How does the oxygen loss respond when I change one thing in the anneal?

A silicon wafer has had a nucleation step at 700 °C that leaves N = 10¹¹ precipitates per cm³, and these then grow at 900 °C. I want the oxygen lost from solution after 16 h and after 100 h. I then want the sign and size of the change in that loss when, one at a time,

(a) N is doubled,
(b) the initial oxygen content is raised by 10 %,
(c) the growth temperature is raised by 25 K,
(d) the nuclei enter the growth step with a finite radius.

Premises

I treat the bulk of the wafer, with no loss to the surfaces. The precipitates are equal spheres of radius r, with N constant in time. Except in (d) they start from zero radius. They contain C_p oxygen atoms per volume. The mean dissolved concentration is C, initially C₀, and the diffusivity D is constant during the anneal. Growth is limited by diffusion: at each interface the concentration is held at the solubility C_e, which I take as independent of r. I assume C_e < C₀ ≪ C_p and r much smaller than the spacing of the spheres, and I treat the diffusion field around each sphere as stationary.

I write Δ = C₀ − C_e for the initial excess, L = C₀ − C for the loss, and z = L/Δ for the precipitated fraction.

The rate law

At distance ρ from the centre of a sphere, the stationary field that equals C_e at ρ = r and tends to C far away is C − (C − C_e)r/ρ. It carries 4πDr(C − C_e) atoms per unit time into the sphere, so

dC/dt = −4πNDr(C − C_e).

Conservation of oxygen, with C₀ ≪ C_p, gives L = (4π/3)Nr³C_p. Growth ends at L = Δ, which fixes the final radius r_f = [3Δ/(4πNC_p)]^(1/3) and gives r = r_f z^(1/3). Since C − C_e = Δ(1 − z), I obtain Ham's law,

dz/dt = k z^(1/3)(1 − z),   (1)

k = 4πNDr_f = 3^(1/3)(4π)^(2/3) D N^(2/3)(Δ/C_p)^(1/3).   (2)

I put τ = kt and u = z^(1/3) = r/r_f. Equation (1) becomes dτ = 3u du/(1 − u³), and the solution that grows from u = 0 is

τ = G(z) = ½ ln(1 + u + u²) − ln(1 − u) − √3 [arctan((2u + 1)/√3) − π/6].   (3)

For small z, G ≈ (3/2)z^(2/3), so at early times z = (2kt/3)^(3/2). In terms of the radius this reads r² = 2DΔt/C_p, which does not contain N.

One sensitivity for all four changes

The loss is L = Δ·z(τ), so a change can act through Δ or through τ. The response of z to τ follows from (1) and (3):

S = d ln z/d ln τ = G(z)(1 − z)/z^(2/3).

Expanding 1/(1 − z) in (1) and integrating gives G = Σ z^(n+2/3)/(n + 2/3), summed from n = 0. Inserting this,

S = 3/2 − Σ 9zⁿ/[(3n − 1)(3n + 2)], summed from n = 1.

Every term of the sum grows with z, and at z = 1 the sum telescopes to 3/2. Hence S falls monotonically from 3/2 at the start to 0 at completion. With (2), at fixed C_p,

d ln L = (1 + S/3) d ln Δ + S [d ln D + (2/3) d ln N + d ln t].   (4)

For a finite change, marked by a prime, I hold S at its reference value and estimate

L′/L ≈ (Δ′/Δ)(τ′/τ)^S.   (5)

Because S falls as τ grows, ln z is a concave function of ln τ and lies below its tangent. The estimate (5) is therefore an upper bound on L′/L.

The reference anneal

I use a model wafer with these assumed parameters: C₀ = 8 × 10¹⁷ cm⁻³, C_p = 5 × 10²² cm⁻³, and, at 900 °C, C_e = 3 × 10¹⁶ cm⁻³ and D = 2 × 10⁻¹² cm²/s. I also assume D ∝ exp(−E_D/k_BT) and C_e ∝ exp(−E_s/k_BT), with E_D = 2.5 eV and E_s = 1.5 eV, where T is the absolute temperature and k_B is Boltzmann's constant. All numbers below belong to this model.

The final radius is r_f = 33.3 nm, against a spacing N^(−1/3) = 2150 nm. Equation (2) gives 1/k = 33.2 h, and half the excess has precipitated at t = G(1/2)/k = 40.9 h. Solving (3) gives:

After 16 h: z = 0.164, L = 1.26 × 10¹⁷ cm⁻³, r = 18.2 nm, S = 1.35.
After 100 h: z = 0.900, L = 6.93 × 10¹⁷ cm⁻³, r = 32.1 nm, S = 0.323.

Predictions by reasoning

(a) Twice as many precipitates. The same excess is shared among more spheres, so r_f shrinks by 2^(−1/3) while k rises by 2^(2/3). By (4), L responds to N with the exponent 2S/3. This is 1 at the start, where each sphere grows independently of N, and it falls to 0.898 at 16 h and 0.215 at 100 h. I expect a large gain in the short anneal and a small one in the long anneal. Since r³ ∝ L/N, the radius has the exponent (2S/3 − 1)/3, which is negative for z > 0: the precipitates come out smaller.

(b) More oxygen. The excess Δ rises by 10.4 %. There is more to precipitate, and the larger spheres collect it faster. The exponent of L with respect to Δ is 1 + S/3, which is 1.45 at the shorter time and 1.11 at the longer. It stays between 1 and 3/2, so this gain survives to completion.

(c) Higher temperature, at the same N. Faster diffusion raises the loss, while higher solubility lowers Δ. With B = E_s C_e/Δ, equation (4) gives

d ln L/dT = [S E_D − (1 + S/3)B]/(k_BT²).

Here B = 0.0584 eV. The slope is +2.77 % per kelvin at 16 h and +0.626 % per kelvin at 100 h. It changes sign when S has fallen to B/(E_D − B/3) = 0.0236, which the reference anneal reaches at 211 h. I expect heating to increase the loss at both chosen times and to decrease it in a sufficiently long anneal.

(d) Nuclei of finite size. I assume that the nucleation step leaves a radius r₀ = 3 nm. The total oxygen stays C₀, and L now includes the oxygen already bound in the nuclei. The starting fraction is z₀ = (r₀/r_f)³ = 7.34 × 10⁻⁴. Equation (1) does not contain t explicitly, so the curve is shifted in time: τ′ = kt + G(z₀), a head start of 0.406 h. The relative gain is about S·G(z₀)/τ. It is positive, and for small nuclei it scales as r₀², although the oxygen they hold scales as r₀³.

Calculation

For each change I recompute Δ and k, solve (3) for the new z, and form L′/L. Each entry gives the estimate (5) first and the full solution second.

Change | k′/k | L′/L at 16 h | L′/L at 100 h
(a) | 1.587 | 1.863, 1.811 | 1.161, 1.092
(b) | 1.033 | 1.154, 1.154 | 1.116, 1.115
(c) | 1.667 | 1.962, 1.894 | 1.163, 1.080
(d) | 1 | 1.034, 1.034 | 1.001, 1.001

All four changes increase the loss at both times, as predicted, and no full value exceeds its estimate.

In (a) the radius is multiplied by 0.967 at 16 h and by 0.817 at 100 h, on its way to 2^(−1/3) = 0.794. In (d) the extra oxygen precipitated at 16 h is 7.6 times the amount that the nuclei held at the start.

In (c) the diffusivity is multiplied by 1.68 and the excess by 0.986. The loss curves of the two temperatures cross at 165 h, earlier than the sign change found for an infinitesimal temperature step. Beyond the crossing the hotter wafer has lost less oxygen.

The ranking of the changes depends on the anneal time. At 16 h, (a) and (c), which act mainly through k, outweigh (b). At 100 h, (b) outweighs both. At completion S vanishes and L′/L equals Δ′/Δ, which is 1 for (a) and (d), 1.104 for (b) and 0.986 for (c).

The loss ratio $L'/L$ from the full solution is plotted against the anneal time for each of the four changes, with all other parameters as in the reference anneal. The gains from (a) and (c) start near a factor of 2 and drop below that from (b) between 16 h and 100 h, and curve (c) dips just under 1 beyond 165 h. The head start in (d) matters only in the first few hours, and only the gain from (b) survives to completion.

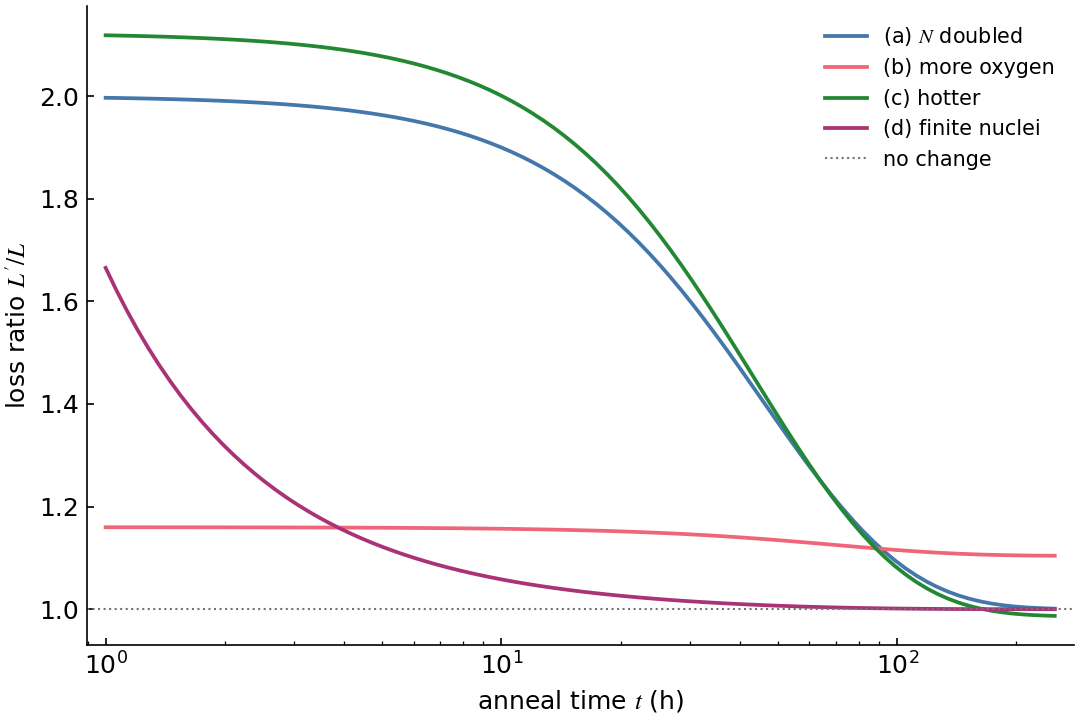

